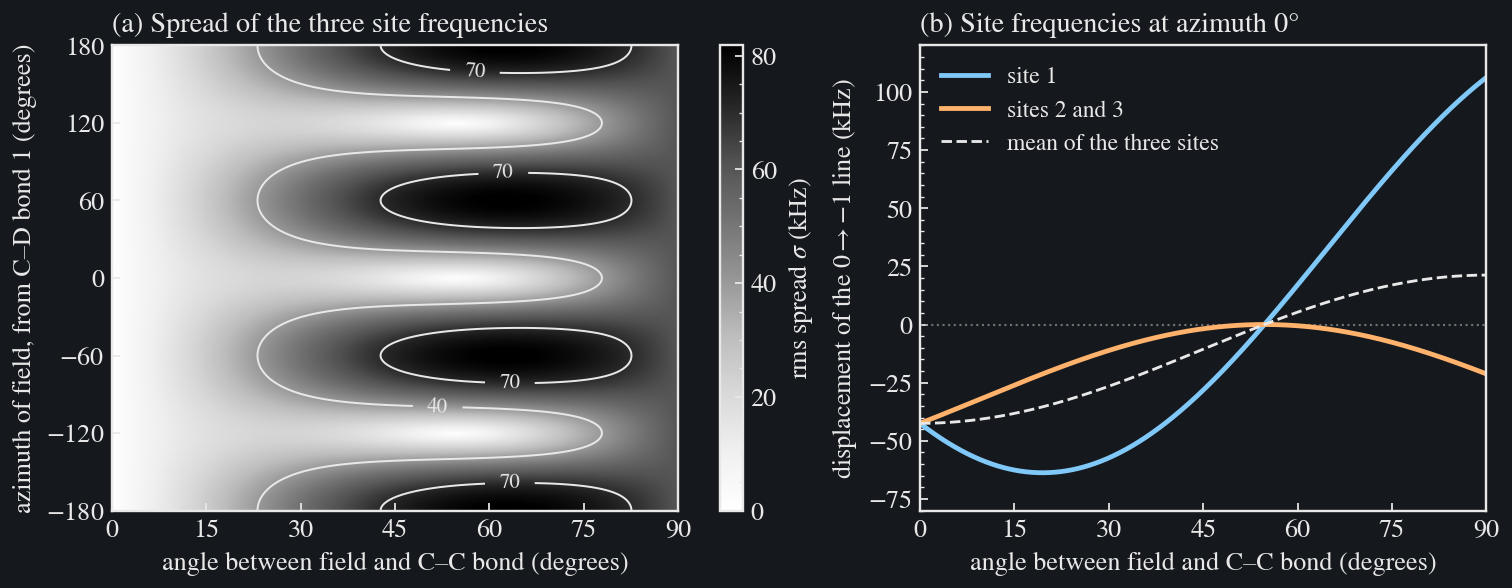

**Prediction: if every D–C–C angle in this CD₃ group opens from the ideal 109.5° to 111.2°, the value in ethane, the three isolated white spots in (a) will move but not fill in.**

The reason is in (b). Azimuth 0° puts the field in a mirror plane of the group, so sites 2 and 3 share one curve and a single crossing makes all three deuteron frequencies equal. Just to the right of 0°, blue lies below orange; at 90° it lies far above. A small change of bond angle preserves both orderings, so continuous curves must still cross. Threefold symmetry repeats the crossing at ±120°.

What the ideal tetrahedron adds is the height of the crossing. There the field makes the same angle with all three C–D bonds and with the C–C bond, and that angle is the zero of $3\cos^2\theta-1$. Opening the group removes this coincidence. With $\beta$ the D–C–C angle and $\theta$ the angle between field and C–C bond, the first-order quadrupole shifts become equal at

$$\tan\theta=-\frac{4}{\tan\beta}.$$

For $\beta=111.2^\circ$, with the coupling kept at 170 kHz and the field gradient axial about each bond, the redrawn figure should show:

- the white spots about 2.5° further right;
- the triple crossing lifted to about +2.3 kHz;
- the orange maximum, which now just touches the dotted line, raised above it;
- the dashed mean still crossing zero where it does now, so that this zero and the triple crossing separate.

At the displaced spots, jumps among the sites would still leave the first-order frequency unchanged, and so add no width through it at any jump rate. Closing the angle instead should drive the spots left, until at $\beta=90^\circ$ they merge with the white edge at $\theta=0$. Slightly unequal bond angles would shift the spots by different amounts without filling them in: any three bonds not in one plane have four field axes along which their projections are equal in size. In (a) these are the white edge and the three spots.